# Charge sharing with a voltage-dependent cell dielectric: limits and scaling

To first order in the dielectric nonlinearity $b$, a cell written to $u_0$ gives the bitline signal

$$u \simeq L u_0\left[1-\frac{b u_0^2\,(1-L^3)}{3}\right],\qquad L=\frac{C_0}{C_0+C_b}.$$

This page derives the result, finds the limits of the full solution, and locates the crossovers between them.

## Model and conventions

- The capacitor plate and the precharged bitline both sit at half the supply. All voltages are measured from that level.
- The cell has differential capacitance $C(u)=dQ/du=C_0(1-bu^2)$, with $b>0$. Its charge is a single-valued function of voltage.
- The bitline capacitance $C_b$ is constant. The access transistor stays on until the two nodes have equal voltage, no charge leaks away, and the sense amplifier is still off.
- We take $u_0>0$. The equations are odd in voltage, so a cell written to $-u_0$ gives the signal $-u$.
- We require $bu_0^2\le 1$, so that $C$ does not become negative during the transfer.

Integrating $C(u)$ from zero gives $Q(u)=C_0(u-bu^3/3)$. The bitline starts with zero charge in this convention, so conservation reads

$$C_0\left(u-\frac{bu^3}{3}\right)+C_bu=C_0\left(u_0-\frac{bu_0^3}{3}\right).$$

## Dimensional analysis

The five quantities $u,u_0,C_0,C_b,b$ involve two independent dimensions, voltage and capacitance. Three dimensionless groups remain:

$$s=\frac{u}{u_0},\qquad L=\frac{C_0}{C_0+C_b},\qquad \beta=bu_0^2 .$$

Dividing the charge balance by $(C_0+C_b)u_0$ gives

$$s-\frac{L\beta}{3}s^3=L\left(1-\frac{\beta}{3}\right).$$

For $0<L<1$ and $0<\beta\le1$, the left side increases with $s$ on $[0,1]$. It starts below the right side and ends above it, so there is one root in this interval. The identity $\sin3\theta=3\sin\theta-4\sin^3\theta$ gives that root in closed form:

$$s=\frac{2}{\sqrt{L\beta}}\sin\left\{\frac13\arcsin\left[\frac32L\sqrt{L\beta}\left(1-\frac{\beta}{3}\right)\right]\right\}.$$

Differentiating the balance at fixed $L$ gives

$$\frac{\partial s}{\partial\beta}=-\frac{L(1-s^3)}{3(1-L\beta s^2)}<0,$$

so a stronger nonlinearity lowers the signal at fixed $L$ and $u_0$.

## Weak nonlinearity: $\beta\to0$

Insert $s=L+\beta s_1+\beta^2s_2+\dots$ and collect powers of $\beta$:

- Order $\beta$: $s_1=\dfrac{L}{3}(L^3-1)$.
- Order $\beta^2$: $s_2=L\cdot L^2s_1=L^3s_1$.

Hence

$$s=L\left[1-\frac{1-L^3}{3}\beta-\frac{L^3(1-L^3)}{3}\beta^2+O(\beta^3)\right].$$

The first-order term has two parts. The cell stores less charge than a linear capacitor at $u_0$, which contributes $-\beta/3$. It also retains less charge at the final voltage $Lu_0$, which contributes $+L^3\beta/3$.

The ratio of the second-order term to the first-order term is $L^3\beta$. For equal capacitances this ratio is $\beta/8$.

## Strong nonlinearity: $\beta\to1$

At $\beta=1$ the differential capacitance vanishes at the written voltage. The solution there is

$$\sigma(L)=\frac{2}{\sqrt L}\sin\left[\frac13\arcsin L^{3/2}\right].$$

The derivative above supplies the leading correction at fixed $u_0$:

$$s\simeq\sigma+(1-\beta)\frac{L(1-\sigma^3)}{3(1-L\sigma^2)}.$$

To see the effect of raising the write voltage at fixed $b$, set $u_0\sqrt b=1-w$. The scaled stored charge is then $2/3-w^2+w^3/3$, and linearizing the balance about $w=0$ gives

$$u\sqrt b\simeq\sigma-\frac{L}{1-L\sigma^2}\,w^2 .$$

The signal therefore reaches the edge with zero slope. The last increment of write voltage adds no signal to first order.

## Large bitline: $L\to0$

Here $s$ is small, so the cubic term on the left is a correction for any $\beta\le1$. One iteration gives

$$s=L\left(1-\frac{\beta}{3}\right)+\frac{L^4\beta}{3}\left(1-\frac{\beta}{3}\right)^3+O(L^7).$$

The leading term is set by the total stored charge. The correction comes from the nonlinear part of the charge that the cell retains.

## Small bitline: $L\to1$

Write $\varepsilon=1-L$ and $\delta=1-s$. The balance becomes, without approximation,

$$\varepsilon=\delta-(1-\varepsilon)\beta\left(\delta-\delta^2+\frac{\delta^3}{3}\right).$$

At fixed $\beta<1$ the leading solution is

$$s\simeq1-\frac{1-L}{1-\beta}.$$

The final voltage tends to $u_0$, so the differential capacitance $C_0(1-\beta)$ at $u_0$ sets the drop.

This form diverges as $\beta\to1$. When $\varepsilon$, $\delta$ and $\eta=1-\beta$ are all small, the leading balance is $\eta\delta+\delta^2=\varepsilon$, so

$$\delta\simeq\frac{\sqrt{\eta^2+4\varepsilon}-\eta}{2}.$$

Its two limits are $\delta\simeq\varepsilon/\eta$ and $\delta\simeq\sqrt\varepsilon$. At the edge, the drop thus scales as the square root of the bitline fraction.

## Scaling the dielectric thickness

Changing the film thickness $t$ moves $L$ and $\beta$ together. Take a uniform film of area $A$ with differential permittivity $\epsilon_0\epsilon_r(1-E^2/E_s^2)$ and field $E=u/t$. Then

$$C_0=\frac{\epsilon_0\epsilon_rA}{t},\qquad b=\frac{1}{(E_st)^2}.$$

Hold $A$, $C_b$, $u_0$, $\epsilon_r$ and $E_s$ fixed. Let $t_1=\epsilon_0\epsilon_rA/C_b$ be the thickness at which $C_0=C_b$, and define

$$\tau=\frac{t}{t_1},\qquad y=\frac1\tau=\frac{C_0}{C_b},\qquad \kappa=\frac{u_0}{E_st_1},\qquad \beta=\kappa^2y^2 .$$

Equating the charge that leaves the cell to the charge on the bitline gives

$$y(1-s)-\frac{\kappa^2y^3}{3}(1-s^3)=s.$$

Differentiation with respect to $y$ yields

$$\frac{ds}{dy}=\frac{(1-s)\left[1-\beta(1+s+s^2)\right]}{1+y(1-\beta s^2)}.$$

The square bracket is positive for a thick film, where $\beta\to0$, and negative at $\beta=1$. At any zero of the bracket $s$ is stationary while $\beta$ still rises with $y$, so the bracket can cross zero only downward. There is one maximum, at

$$\beta(1+s+s^2)=1 .$$

Combining this condition with the charge balance gives

$$\tau_{\rm opt}=\frac{2(1-s)}{3s},\qquad \kappa=\frac{2(1-s)}{3s\sqrt{1+s+s^2}},\qquad t_{\rm opt}=\frac{u_0}{E_s}\sqrt{1+s+s^2}.$$

The limits follow by expanding about $s=1$ and $s=0$:

- For $\kappa\ll1$: $t_{\rm opt}\simeq\sqrt3\,\dfrac{u_0}{E_s}\left(1-\dfrac{3\sqrt3}{4}\kappa\right)$, with $s\to1$.
- For $\kappa\gg1$: $t_{\rm opt}\simeq\dfrac{u_0}{E_s}\left(1+\dfrac{1}{3\kappa}\right)$, with $s\simeq\dfrac{2}{3\kappa}$.

The optimum field $u_0/t_{\rm opt}$ thus lies between $E_s/\sqrt3$ and $E_s$.

## Where the crossovers lie

A crossover is defined here as the point where two leading asymptotes are equal.

| Quantity | Asymptotes | Crossover |
|---|---|---|
| Linear signal $s=L$ | $C_0/C_b$ and $1$ | $C_0=C_b$ |
| First-order loss coefficient $(1-L^3)/3$ | $1/3$ and $1-L$ | $L=2/3$, or $C_0=2C_b$ |
| Signal against write voltage | $Lu_0$ and $\sigma/\sqrt b$ | $u_0=\sigma/(L\sqrt b)$ |
| Drop $\delta$ near $L=\beta=1$ | $\varepsilon/\eta$ and $\sqrt\varepsilon$ | $1-L=(1-\beta)^2$ |
| Signal at optimum thickness | $1$ and $2/(3\kappa)$ | $\kappa=2/3$ |

The write-voltage crossover tends to $2/(3\sqrt b)$ for $L\to0$ and to $1/\sqrt b$ for $L\to1$, because $\sigma\to2L/3$ and $\sigma\to1$ in these limits.

## Numbers for an embedded SrTiO₃ cell

The model film is assigned the static dielectric constant of bulk SrTiO₃, 310 at room temperature (compiled value, Hong 2013). The assumed parameters are a thickness of 10 nm, an electrode area of 4 × 10⁴ nm² and a field scale $E_s$ of 0.1 V/nm. The write voltage is $u_0$ = 0.5 V, and the bitline capacitance equals $C_0$. The signals below are results of this model.

- The zero-voltage cell capacitance is 11.0 fF.
- The nonlinearity is $b$ = 1 V⁻², so $\beta$ = 0.250.
- A linear cell would give 250 mV.
- The first-order result is 231.8 mV, and the full solution is 231.2 mV.
- Of the first-order change, reduced stored charge removes 20.8 mV and reduced retained charge restores 2.60 mV.

The next table varies the write voltage and keeps the film and bitline fixed.

| $u_0$ (V) | $\beta$ | Linear (mV) | First order (mV) | Full solution (mV) |
|---:|---:|---:|---:|---:|
| 0.2 | 0.0400 | 100.0 | 98.83 | 98.83 |
| 0.5 | 0.250 | 250.0 | 231.8 | 231.2 |
| 0.8 | 0.640 | 400.0 | 325.3 | 320.1 |
| 1.0 | 1 | 500.0 | 354.2 | 339.9 |

The cell sits on the linear-signal crossover, since $C_0=C_b$. Its write-voltage crossover is at 0.680 V, above the chosen $u_0$.

For thickness scaling, $t_1$ equals the present thickness and $\kappa$ = 0.500, which is below the crossover at $2/3$. The optimum thickness is 6.62 nm, where $\beta$ = 0.570 and the signal is 251 mV. Thinning the film from its present thickness to this optimum raises the signal by 19.6 mV. Thinning it further lowers the signal: at a given final voltage, the charge retained by the cell then grows faster than the charge written into it.

The full solution passes through a maximum at $t_{\rm opt}$, whereas the signal of a linear cell keeps rising as the film is thinned. The bitline signal is plotted against film thickness down to $\beta=1$, with $u_0$ = 0.5 V, $C_b$ = 11.0 fF and the model values of $A$, $\epsilon_r$ and $E_s$ held fixed. The first-order result follows the full solution closely for thick films and overestimates the signal visibly near the thin end.

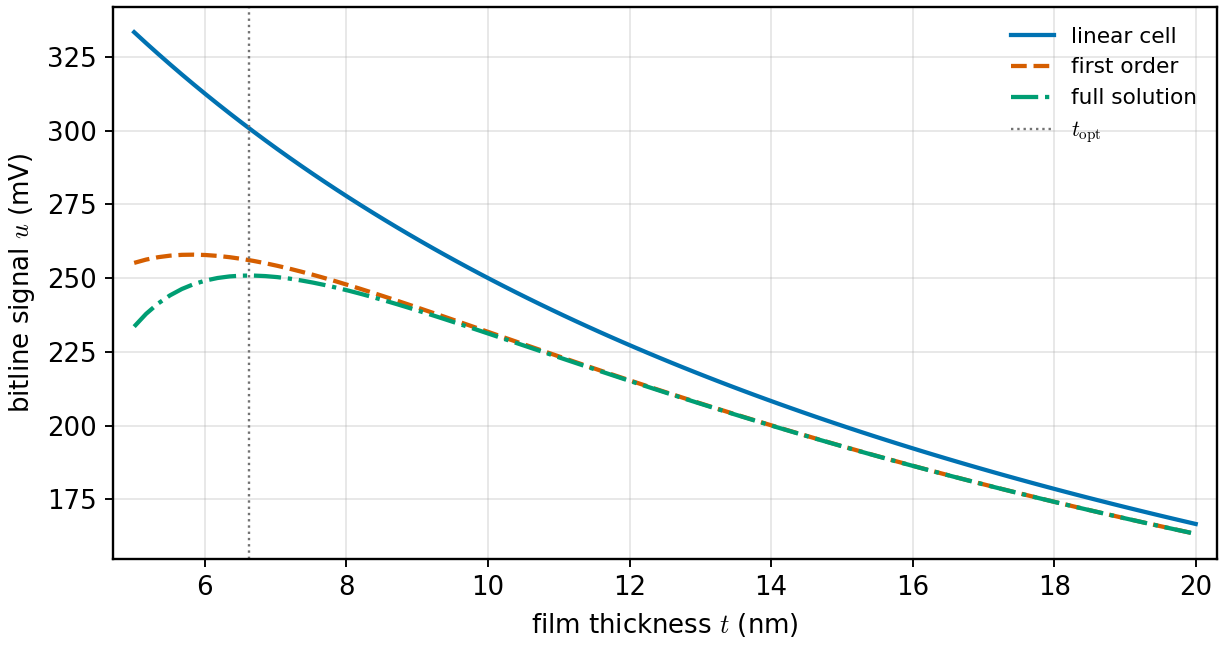

